**Fano-limited energy resolution with electronic noise**

An X-ray photon absorbed in silicon is converted into a packet of electron–hole pairs, and the size of the packet measures the photon energy. Two random contributions broaden the measured line: the number of pairs fluctuates at fixed photon energy, and the readout adds noise. The full width at half maximum follows from the statistics of the pair energies and of the noise.

**Premises and conventions**

1. All photons have the same energy E, and each deposits all of it in the silicon.

2. The energy is spent on pairs one after another. Pair number i takes the energy ε_i, which includes the heat given to the lattice on its account. The ε_i are independent, positive and identically distributed, with mean w and finite variance s² > 0. The energy left after the last completed pair becomes heat.

3. Charge collection is complete: each of the N pairs contributes one electron to the measured packet, and no other electrons enter it.

4. The readout adds a number n, expressed in electrons at the input. It is normally distributed with mean zero and standard deviation r, and it is independent of N. The measured charge is q = N + n, in units of the elementary charge.

5. The energy assigned to an event is Ê = w q.

The symbol σ with an index denotes a standard deviation, and W denotes a full width at half maximum on the energy scale. Define

μ = E/w,  F = s²/w².

The dimensionless number F is the Fano factor of this model. The next two sections show that it is the ratio of variance to mean in the pair number for large μ.

**The distribution of the pair number**

Let S_k = ε_1 + ε_2 + … + ε_k be the energy needed for k pairs. At least k pairs are formed when this energy does not exceed E. The two events are the same, so

P(N ≥ k) = P(S_k ≤ E).

This turns a question about a random number of terms into one about a sum with a fixed number of terms. The sum S_k has mean k w and variance k s², because the ε_i are independent.

Choose a fixed real number y and let k be the smallest integer not below μ + y√(Fμ). Then

k = μ + y√(Fμ) + δ,  0 ≤ δ < 1.

Subtract the mean of S_k from both sides of the inequality S_k ≤ E and divide by its standard deviation s√k:

P(N ≥ k) = P( (S_k − k w)/(s√k) ≤ (E − k w)/(s√k) ).

The right-hand bound can be written out. With E = μ w the numerator is E − k w = −w [y√(Fμ) + δ]. With s = w√F the denominator is w√(Fk). Hence

(E − k w)/(s√k) = −[y√(Fμ) + δ]/√(Fk).

Let μ grow without limit at fixed w and F. Then k/μ → 1, the term with δ vanishes as 1/√μ, and the bound tends to −y.

The standardised sum on the left tends in distribution to a standard normal variable, by the central limit theorem for independent, identically distributed terms of finite variance. The limiting distribution function Φ is continuous, so the convergence is uniform, and the moving bound may be replaced by its limit. Therefore

P( (N − μ)/√(Fμ) ≥ y ) → Φ(−y) = 1 − Φ(y).

The limiting law of N is thus normal, with

mean μ = E/w,  variance σ_N² = F μ = F E/w.

From here on N is assigned this limiting law at the given E, and it is treated as a continuous variable. The width derived below belongs to that law.

**A check of the variance on a solvable case**

Let each ε_i be the sum of m independent portions, each exponentially distributed with mean w/m. An exponential variable has a variance equal to the square of its mean, so

s² = m (w/m)² = w²/m,  F = 1/m.

Exponential portions laid end to end form a Poisson process along the energy axis. The number M of portions completed within E is therefore Poisson distributed with mean mμ. Each group of m portions completes one pair, so N is the integer part of M/m.

For m = 1 the pair number itself is Poisson distributed, its variance equals its mean, and F = 1. For m = 4 and μ = 50, summation over the Poisson law gives Var(N)/μ = 0.2516. The limiting law gives F = 0.250. The two agree within one percent. Pair energies that scatter less about their mean thus give a pair number that scatters less than a Poisson variable of the same mean.

**Adding the electronic noise**

Because N and n are independent, their covariance is zero and the variances add:

σ_q² = σ_N² + r² = F E/w + r².

This step does not use the shapes of the two distributions. The full width at half maximum does depend on shape. A rectangular distribution of full width L has variance L²/12, so its width is √12 times its standard deviation; the corresponding factor for a normal distribution is derived below and is different. The shape of the sum must therefore be established.

Let x = N − μ and z = q − μ. The density of z is the convolution

p(z) = ∫ dx [1/(2πσ_N r)] exp[ −x²/(2σ_N²) − (z − x)²/(2r²) ],

with x running from −∞ to +∞. Completing the square in x gives

x²/σ_N² + (z − x)²/r² = [σ_q²/(σ_N² r²)] (x − σ_N² z/σ_q²)² + z²/σ_q².

The last term does not contain x and leaves the integral. The remaining integrand is a Gaussian in x with standard deviation σ_N r/σ_q, whose integral is √(2π) σ_N r/σ_q. Multiplication by the prefactor yields

p(z) = [1/(√(2π) σ_q)] exp[ −z²/(2σ_q²) ].

The measured charge is therefore normally distributed about μ with variance σ_q².

**From charge to energy width**

The assigned energy Ê = w q is a linear function of q. Its mean is wμ = E, and its standard deviation is σ_E = w σ_q. Squaring gives

σ_E² = w² (F E/w + r²) = F w E + w² r².

One factor of w cancels in the first term because the variance of the pair number is itself proportional to E/w. No such cancellation occurs in the noise term, because r is a fixed number of electrons.

The density of Ê is proportional to exp[−(Ê − E)²/(2σ_E²)]. It has half its peak value where

(Ê − E)²/(2σ_E²) = ln 2,  so  Ê − E = ±σ_E √(2 ln 2).

The distance between these two points is the full width at half maximum:

**W = 2√(2 ln 2) √(F w E + w² r²).**

The numerical factor is 2√(2 ln 2) = 2.355. Both terms under the second root have the dimension of energy squared, since F and r are pure numbers.

**Consequences of the formula**

Setting r = 0 gives the Fano limit

W_F = 2√(2 ln 2) √(F w E).

Relative to the photon energy this is W_F/E = 2√(2 ln 2) √(F w/E), which falls as 1/√E. Setting F = 0 leaves the noise width

W_r = 2√(2 ln 2) w r,

which does not depend on E. The two widths combine in quadrature:

W² = W_F² + W_r².

At fixed F, w and r, the squared width is a straight line in E:

W² = (8 ln 2) F w E + (8 ln 2) w² r².

Its slope determines the product F w, and its intercept determines w r. If w is known from the charge calibration, F and r follow separately.

The two contributions are equal when F w E = w² r². This happens at the energy

E_× = w r²/F.

Above E_× the fluctuation of the pair number contributes more to the variance than the readout does. Below E_× the readout contributes more.

The formula also covers a packet divided among several pixels. Suppose that the charge is completely collected by j pixels, that their signals are summed, and that each pixel has independent normal noise of standard deviation r. The sum of the pixel charges is again N, so the Fano term is unchanged. The noise variances add to j r², and a sum of independent normal variables is normal. The width becomes

W_j = 2√(2 ln 2) √(F w E + j w² r²).

Dividing the packet thus broadens the line through the additional readouts, even though no charge is lost.

**Numerical illustration: Mn Kα in a silicon CCD**

Consider a model silicon CCD that receives Mn Kα photons, represented by the single energy E = 5.9 keV. The readout noise is r = 3 electrons rms. The pair energy is assumed to be w = 3.65 eV, and the Fano factor is assumed to be F = 0.12. The widths below are results of this model.

The mean number of pairs is

μ = E/w = 1616.

Its standard deviation is

σ_N = √(Fμ) = 13.9 electrons.

Adding the readout variance gives

σ_q = √(σ_N² + r²) = 14.2 electrons.

The corresponding energy widths are:

- Fano limit: W_F = 119.7 eV
- readout noise alone: W_r = 25.8 eV
- both together: W = 122.5 eV

The complete width is 2.08 % of the photon energy. The readout supplies 4.43 % of the variance and raises the width above the Fano limit by 2.29 %.

The two contributions to the variance would be equal at E_× = 274 eV. The photon energy lies above this value, so the fluctuation of the pair number is the larger contribution. If the same packet is divided among 4 pixels and their signals are summed, the width rises to 130.3 eV.

The complete width W is compared with the Fano limit W_F and the readout width W_r over a range of photon energies, for a packet collected by a single pixel, with w = 3.65 eV, F = 0.12 and r = 3 electrons held fixed. The curves of W_F and W_r cross at E_×. Below this energy W_r is the larger of the two, while far above it W runs close to W_F.

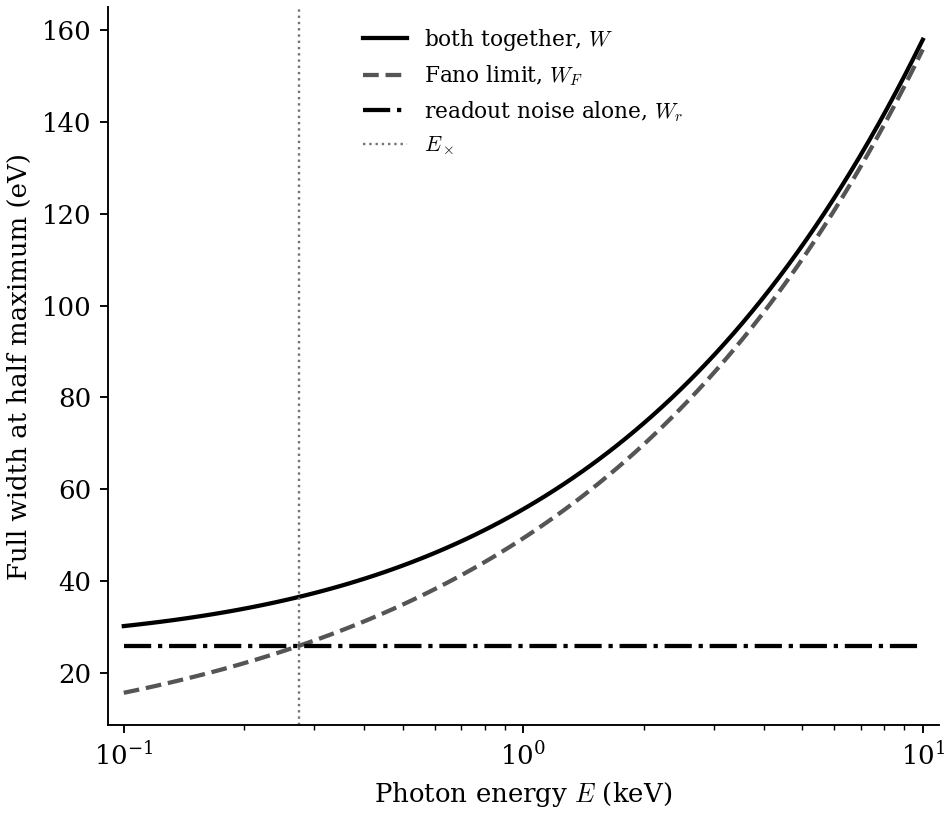

